\section*{Phonon-limited transport in an aluminium line: which occupation belongs in the Boltzmann equation?}

The first calculation below is \textbf{wrong}. It puts the momentum distribution $n(k)$ into the Landau--Boltzmann equation and obtains a finite electron mean free path for a perfect lattice at zero temperature. The Kadanoff--Baym equations then show which distribution belongs there and give the correct mean free path.

\subsection*{Model and conventions}

We set $\hbar=k_B=1$ in formulas, so the momentum $\mathbf p$ equals the wave vector $\mathbf k$. The metal has one isotropic band of energy $\xi$, measured, like the frequency $\omega$, from the equilibrium chemical potential. We take the limit of large Fermi energy: the density of states $N_0$ (per spin and volume) and the velocity $v_F$ are constants, and $\xi$ runs over the whole real axis. There are no impurities, grain boundaries or surfaces. The phonons stay in equilibrium at temperature $T$, with Bose function $b(\Omega)$. The Fermi function is $f_0(\omega)$.

Electrons scatter through the one-phonon self-energy, with amplitudes $g_s$ that do not depend on the electron momenta. The modes $s$, of energy $\Omega_s$, enter through a coupling spectrum, for which we take
\begin{equation}
a(\Omega)=N_0\sum_s|g_s|^2\,\delta(\Omega-\Omega_s)=\lambda\,\frac{\Omega^2}{\Omega_D^2},\qquad 0<\Omega<\Omega_D,
\end{equation}
and zero above, so that $2\int d\Omega\,a/\Omega=\lambda$. The compiled Debye temperature of aluminium, 428 K (Wikipedia), sets the cutoff $\Omega_D$ to 36.9 meV. The coupling $\lambda=0.4$ and the velocity $v_F$ of 2 nm/fs are assumed parameters. All numerical results therefore belong to this model line and not to the real metal.

The functions $G^<$ and $G^>$ are the densities of occupied and empty states in momentum and frequency, both counted positive. The rates of scattering in and out are $\Sigma^<$ and $\Sigma^>$. The spectral function $A=G^<+G^>$, whose form is derived below, contains the width $\Gamma=\Sigma^<+\Sigma^>$ and the energy shift $\mathrm{Re}\,\Sigma$:
\begin{equation}\label{eq:A}
A=\frac{\Gamma}{M^2+\Gamma^2/4},\qquad M=\omega-\xi-\mathrm{Re}\,\Sigma .
\end{equation}
The shift follows from the Kramers--Kronig relation, a principal value between symmetric limits:
\begin{equation}\label{eq:KK}
\mathrm{Re}\,\Sigma(\omega)=\mathrm P\!\int\frac{d\omega'}{2\pi}\,\frac{\Gamma(\omega')}{\omega-\omega'} .
\end{equation}
For a distribution $f(\omega,\hat{\mathbf p})$ with average $\bar f$ over the directions $\hat{\mathbf p}$, write $\bar f_\pm=\bar f(\omega\pm\Omega)$. Phonon emission and absorption give
\begin{equation}\label{eq:rates}
\begin{aligned}
\Sigma^<&=2\pi\int d\Omega\,a\,\bigl[(b+1)\bar f_++b\,\bar f_-\bigr],\\
\Sigma^>&=2\pi\int d\Omega\,a\,\bigl[(b+1)(1-\bar f_-)+b\,(1-\bar f_+)\bigr],\\
\Gamma&=2\pi\int d\Omega\,a\,\bigl[2b+1+\bar f_+-\bar f_-\bigr].
\end{aligned}
\end{equation}
The collision term is $C[f]=\Sigma^<(1-f)-\Sigma^>f$. The thermal Green function is $G^<=Af_0$, with $f_0$ in the rates.

\subsection*{The wrong attempt}

\textbf{Step 1.} A current-carrying distortion of $f$ is odd in $\hat{\mathbf p}$, so it leaves $\bar f$ and the rates unchanged. By the transport equation derived below, near the Fermi level it travels at the speed $Zv_F$ and decays at the rate $1/\tau=Z\Gamma$, where $Z=(1-\partial_\omega\mathrm{Re}\,\Sigma)^{-1}$ is the quasiparticle weight. On an isotropic background with $f(-\omega)=1-f(\omega)$, the mean free path at the Fermi level is
\begin{equation}\label{eq:ell}
\ell=\frac{v_F}{\Gamma(0)},\qquad \Gamma(0)=4\pi\int d\Omega\,a\,\bigl[b+f(\Omega)\bigr].
\end{equation}

\textbf{Step 2 (wrong).} The occupation of a momentum state in the interacting metal is $n(k)\equiv n(\xi)=\int G^<d\omega/2\pi$. A quasiparticle of energy $\omega$ has the band energy $\xi_\omega=\omega-\mathrm{Re}\,\Sigma(\omega)$, at which $M=0$. The attempt takes the occupation of that state as the background:
\begin{equation}\label{eq:slip}
f(\omega)=n(\xi_\omega)\qquad\textbf{(wrong)}.
\end{equation}

\textbf{Step 3.} Inserting the thermal width into Eq.~\eqref{eq:KK} gives, with the digamma function $\psi$,
\begin{equation}\label{eq:xi}
\xi_\omega=\omega+\int d\Omega\,a\;\mathrm{Re}\Bigl[\psi\Bigl(\tfrac12+i\,\frac{\Omega+\omega}{2\pi T}\Bigr)-\psi\Bigl(\tfrac12+i\,\frac{\Omega-\omega}{2\pi T}\Bigr)\Bigr].
\end{equation}
At $T=0$ the real part of the bracket becomes $\ln|(\Omega+\omega)/(\Omega-\omega)|$. Then $\xi_\omega\to(1+\lambda)\omega$ for small $\omega$, and $Z=1/(1+\lambda)=0.714$ at the Fermi level.

Closing the frequency contour around the poles of $f_0$, at $\pm i\nu_j$ with $\nu_j=(2j+1)\pi T$, gives
\begin{equation}\label{eq:n}
\begin{aligned}
n(\xi)&=\frac12-2T\sum_{j\ge0}\frac{\xi}{\tilde\nu_j^2+\xi^2},\\
\tilde\nu_j&=\nu_j+\pi T\sum_{m=-j}^{j}\int d\Omega\,\frac{2\Omega\,a}{\Omega^2+(2\pi mT)^2}.
\end{aligned}
\end{equation}
At $T=0$, $2T\sum_j$ becomes $\int_0^\infty d\nu/\pi$ and $\tilde\nu=\nu+2\int d\Omega\,a\arctan(\nu/\Omega)$. With $\tilde\nu=\nu$ this would be a sharp step. Since $\tilde\nu>\nu$, the occupation is positive for every $\xi>0$. It obeys $n(-\xi)=1-n(\xi)$, and just above and below the Fermi level
\begin{equation}\label{eq:jump}
n(0^\pm)=\frac{1\mp Z}{2},
\end{equation}
that is, 0.143 and 0.857.

\textbf{Step 4.} Equations~\eqref{eq:ell} and \eqref{eq:slip} now give
\begin{equation}\label{eq:Gw}
\Gamma_{\rm w}=4\pi\int d\Omega\,a\,\bigl[b+n(\xi_\Omega)\bigr]\qquad\textbf{(wrong)}.
\end{equation}
At $T=0$ the Bose function vanishes, but the second term survives. Numerical integration yields a width of 4.23 meV and a relaxation time of 218 fs. The wrong answer is that phonons limit the mean free path of a perfect lattice to 311 nm at absolute zero.

\subsection*{The symptom}

At $T=0$ there is no phonon to absorb, and a quasiparticle at the Fermi level has no energy with which to emit one. Its scattering rate must vanish, yet $\Gamma_{\rm w}>0$.

The same defect appears when the transport equation is fed its own equilibrium with no field applied. A uniform stationary state requires $C=0$. With Eq.~\eqref{eq:slip} at $T=0$, the rates at the Fermi level are $\Sigma^<=\Sigma^>=\Gamma_{\rm w}/2$, and Eq.~\eqref{eq:jump} gives
\begin{equation}
C(0^+)=\frac{\Gamma_{\rm w}}{2}\bigl[1-2n(0^+)\bigr]=\frac{Z\Gamma_{\rm w}}{2}>0 .
\end{equation}
This collision term amounts to 2.30 per picosecond. The supposed ground state changes with nothing driving it.

\subsection*{The faulty line}

The fault is Eq.~\eqref{eq:slip}. Equations~\eqref{eq:n} and \eqref{eq:jump} describe the momentum distribution correctly, but the collision term asks which \emph{energies} are occupied.

At $T=0$, $G^<=Af_0$ vanishes for $\omega>0$. All the occupation that $n(\xi)$ shows at $\xi>0$ therefore sits at negative frequency, in the tail of $A$. It is part of the ground state and has no energy to release. Equation~\eqref{eq:slip} moves this weight to positive frequency, where the collision term counts it as excited electrons. It likewise turns the missing weight at $\xi<0$ into holes below the Fermi level. An electron at the Fermi level can then emit a phonon and fall into a hole that does not exist.

\subsection*{The mended derivation}

\textbf{Gradient expansion.} Let all functions also depend on the centre position $\mathbf r$ and time $t$, and include an external potential energy $U(\mathbf r,t)$ in $\xi$. We assume slow variation and keep first order in the gradients. A convolution in space and time then becomes $X\circ Y=XY+\frac i2\{X,Y\}$, with the Poisson bracket
\begin{equation}
\{X,Y\}=\partial_\omega X\,\partial_tY-\partial_tX\,\partial_\omega Y-\nabla_pX\cdot\nabla_rY+\nabla_rX\cdot\nabla_pY .
\end{equation}
The retarded and advanced functions are $G^{R,A}=\mathrm{Re}\,G\mp iA/2$. The Dyson equation and its adjoint read $(M+i\Gamma/2)\circ G^R=1$ and $G^R\circ(M+i\Gamma/2)=1$. The brackets cancel in their sum, leaving $G^R=1/(M+i\Gamma/2)$. This proves Eq.~\eqref{eq:A} and gives $\mathrm{Re}\,G=M/(M^2+\Gamma^2/4)$.

With initial correlations omitted, the Kadanoff--Baym equations for the occupied states are
\begin{equation}
(M+i\Gamma/2)\circ G^<=\Sigma^<\circ G^A,\qquad G^<\circ(M-i\Gamma/2)=G^R\circ\Sigma^< .
\end{equation}
Subtracting the second from the first and dividing by $i$ gives
\begin{equation}\label{eq:KB}
\{M,G^<\}-\{\Sigma^<,\mathrm{Re}\,G\}=\Sigma^<A-\Gamma G^<=\Sigma^<G^>-\Sigma^>G^< .
\end{equation}

\textbf{Narrow peak.} For $\Gamma\to0$ and $Z>0$, the spectral function becomes $2\pi\delta(M)=2\pi Z\delta(\omega-\varepsilon)$, where the quasiparticle energy $\varepsilon$ is the root of $M=0$. Define the quasiparticle distribution by $G^<=2\pi\delta(M)f_{\mathbf p}$. The second bracket in Eq.~\eqref{eq:KB} carries both a scattering rate and a gradient, and drops out in this limit. Using $\{M,\delta(M)\}=0$ and $\nabla\varepsilon=-Z\nabla M$, integration over $\omega$ gives the Landau--Boltzmann equation
\begin{equation}\label{eq:LB}
\partial_tf_{\mathbf p}+\nabla_p\varepsilon\cdot\nabla_rf_{\mathbf p}-\nabla_r\varepsilon\cdot\nabla_pf_{\mathbf p}=Z\,C[f].
\end{equation}
On the left, the weight $Z$ has cancelled against $\partial_\omega M=1/Z$. The transported quantity is thus $f_{\mathbf p}$, the filled fraction of the peak, whereas the peak contributes $Zf_{\mathbf p}$ to $n(k)$.

A sum over final momenta, for one spin and unit volume, is $\sum_{\mathbf p'}=N_0\int d\varepsilon'/Z'$ with an average over directions. Hence $ZC$ is a golden-rule sum of occupation factors times $2\pi ZZ'|g_s|^2\delta(\varepsilon-\varepsilon'\mp\Omega_s)$, with one weight for the initial state and one for the final state.

\textbf{Any width: the Prange--Kadanoff form.} At $T=0$ and $\omega=\Omega_D$, Eq.~\eqref{eq:rates} gives $\Gamma=2\pi\lambda\Omega_D/3=0.838\,\Omega_D$, so we need an equation that does not assume a narrow peak. Because the self-energy is independent of $\xi$, $A$ is a normalised Lorentzian in $\xi$ whatever its width. Between symmetric limits,
\begin{equation}\label{eq:f}
\int\frac{d\xi}{2\pi}\,A=1,\qquad\int d\xi\,\mathrm{Re}\,G=0,\qquad f(\omega,\hat{\mathbf p})\equiv\int\frac{d\xi}{2\pi}\,G^< .
\end{equation}
This definition replaces Eq.~\eqref{eq:slip}: integrate $G^<$ over band energy at fixed frequency. For a narrow peak it returns $f_{\mathbf p}$ at $\varepsilon=\omega$. It is also the function in Eq.~\eqref{eq:rates}, since the momentum sum in the self-energy is an integral over $\xi$.

Now integrate Eq.~\eqref{eq:KB} over $\xi$. The second bracket vanishes by Eq.~\eqref{eq:f}, and derivatives with respect to $\xi$ integrate to zero. Derivatives with respect to direction carry the inverse Fermi momentum and vanish in our limit. What remains is
\begin{equation}\label{eq:PK}
(1-\partial_\omega\mathrm{Re}\,\Sigma)\,\partial_tf+\partial_t(U+\mathrm{Re}\,\Sigma)\,\partial_\omega f+v_F\,\hat{\mathbf p}\cdot\nabla_rf=C[f].
\end{equation}
Near the Fermi level, multiplication by $Z$ gives the speed $Zv_F$ and the rate $Z\Gamma$ used in Step~1. The premises are first order in gradients, large Fermi energy, equilibrium phonons and a momentum-independent one-phonon self-energy.

\textbf{Landau interaction.} Consider a disturbance confined to $|\varepsilon|\ll\Omega_D$ at $T=0$, with $U$ fixed. Equations~\eqref{eq:KK} and \eqref{eq:rates} give $\delta\varepsilon=Z\,\delta\mathrm{Re}\,\Sigma=Z\lambda\int d\omega\,\delta\bar f(\omega)$. The levels move, so at fixed frequency $\delta f(\omega)=\delta f_{\mathbf p}-\delta\varepsilon\,\partial_\omega f_0$. Therefore $\delta\varepsilon=Z\lambda\,(\int d\varepsilon\,\delta\bar f_{\mathbf p}+\delta\varepsilon)$. Since $1-Z\lambda=Z$, the energy in Eq.~\eqref{eq:LB} changes by
\begin{equation}
\delta\varepsilon=\sum_{\mathbf p'}\mathcal F\,\delta f_{\mathbf p'},\qquad\mathcal F=\frac{Z\lambda}{N_0},
\end{equation}
where the Landau function $\mathcal F$ couples quasiparticles of equal spin.

\textbf{Equilibrium and mean free path.} Inserting $G^<=Af_0$ into Eq.~\eqref{eq:f} gives $f=f_0$ for any coupling. At $T=0$ this distribution jumps by 1, while $n(k)$ jumps by $Z$. The detailed-balance identity
\begin{equation}
(b+1)\,f_0(\omega+\Omega)\,[1-f_0(\omega)]=b\,f_0(\omega)\,[1-f_0(\omega+\Omega)]
\end{equation}
makes $C[f_0]=0$, which removes the symptom. With $b+f_0=1/\sinh(\Omega/T)$, Eq.~\eqref{eq:ell} becomes
\begin{equation}\label{eq:G}
\Gamma(0)=4\pi\int d\Omega\,\frac{a(\Omega)}{\sinh(\Omega/T)}\;\to\;
\begin{cases}14\pi\zeta(3)\,\lambda T^3/\Omega_D^2,&T\ll\Omega_D,\\ 2\pi\lambda T,&T\gg\Omega_D,\end{cases}
\end{equation}
where $\zeta$ is the Riemann zeta function. The mean free path diverges as $T\to0$.

A weak static field $\mathbf E$ enters through the local equilibrium $f_0(\omega-U)$, with $\nabla_rU=e\mathbf E$ for charge $-e$. Equation~\eqref{eq:PK} gives the distortion $\delta f=ev_F\,\hat{\mathbf p}\cdot\mathbf E\,\partial_\omega f_0/\Gamma$. The current density $-2eN_0v_F\int d\omega\,\overline{\hat{\mathbf p}\,\delta f}$ then yields the conductivity of the line,
\begin{equation}
\sigma=\frac23\,e^2N_0v_F\int d\omega\,(-\partial_\omega f_0)\,\frac{v_F}{\Gamma(\omega)} .
\end{equation}
It is proportional to the thermally averaged mean free path and contains no factor $Z$.

\subsection*{The size of the error}

Subtracting Eq.~\eqref{eq:G} from Eq.~\eqref{eq:Gw} isolates the false scattering:
\begin{equation}
\Gamma_{\rm w}-\Gamma(0)=4\pi\int d\Omega\,a\,\bigl[n(\xi_\Omega)-f_0(\Omega)\bigr].
\end{equation}
With Eqs.~\eqref{eq:xi} and \eqref{eq:n} evaluated at each temperature, the model line has these values at the Fermi level.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $\Gamma(0)$ (meV) & wrong width (meV) & $\ell$ (nm) & wrong $\ell$ (nm)\\
\hline
0 & 0 & 4.23 & $\infty$ & 311\\
300 & 55.5 & 60.4 & 23.7 & 21.8\\
\hline
\end{tabular}
\end{center}

At 300 K the slip adds 5.0 meV to the width. It overstates $\Gamma(0)$ by 9.0\% and shortens the mean free path by 8.2\%. At absolute zero the entire width is false: it equals the value that the correct Eq.~\eqref{eq:G} reaches at 77 K.

As the temperature $T$ falls at fixed $\lambda=0.4$ and $\Omega_D=36.9$ meV, the plotted width $\Gamma(0)$ passes from the linear law to the $T^3$ law of Eq.~\eqref{eq:G} and tends to zero. The horizontal line marks the 4.23 meV that the wrong attempt leaves at $T=0$. Below the crossing, this false width alone exceeds the whole of the true one.

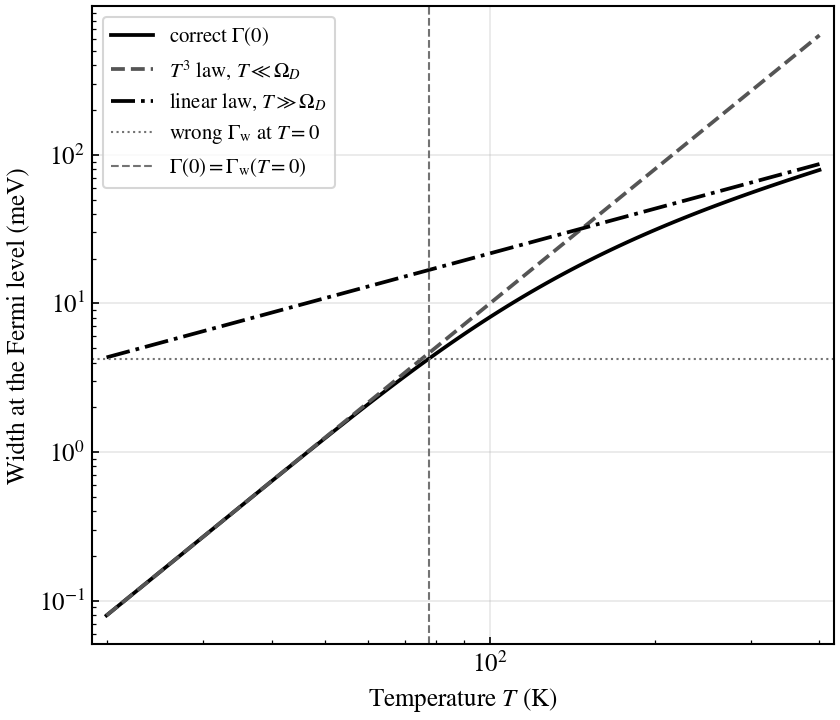

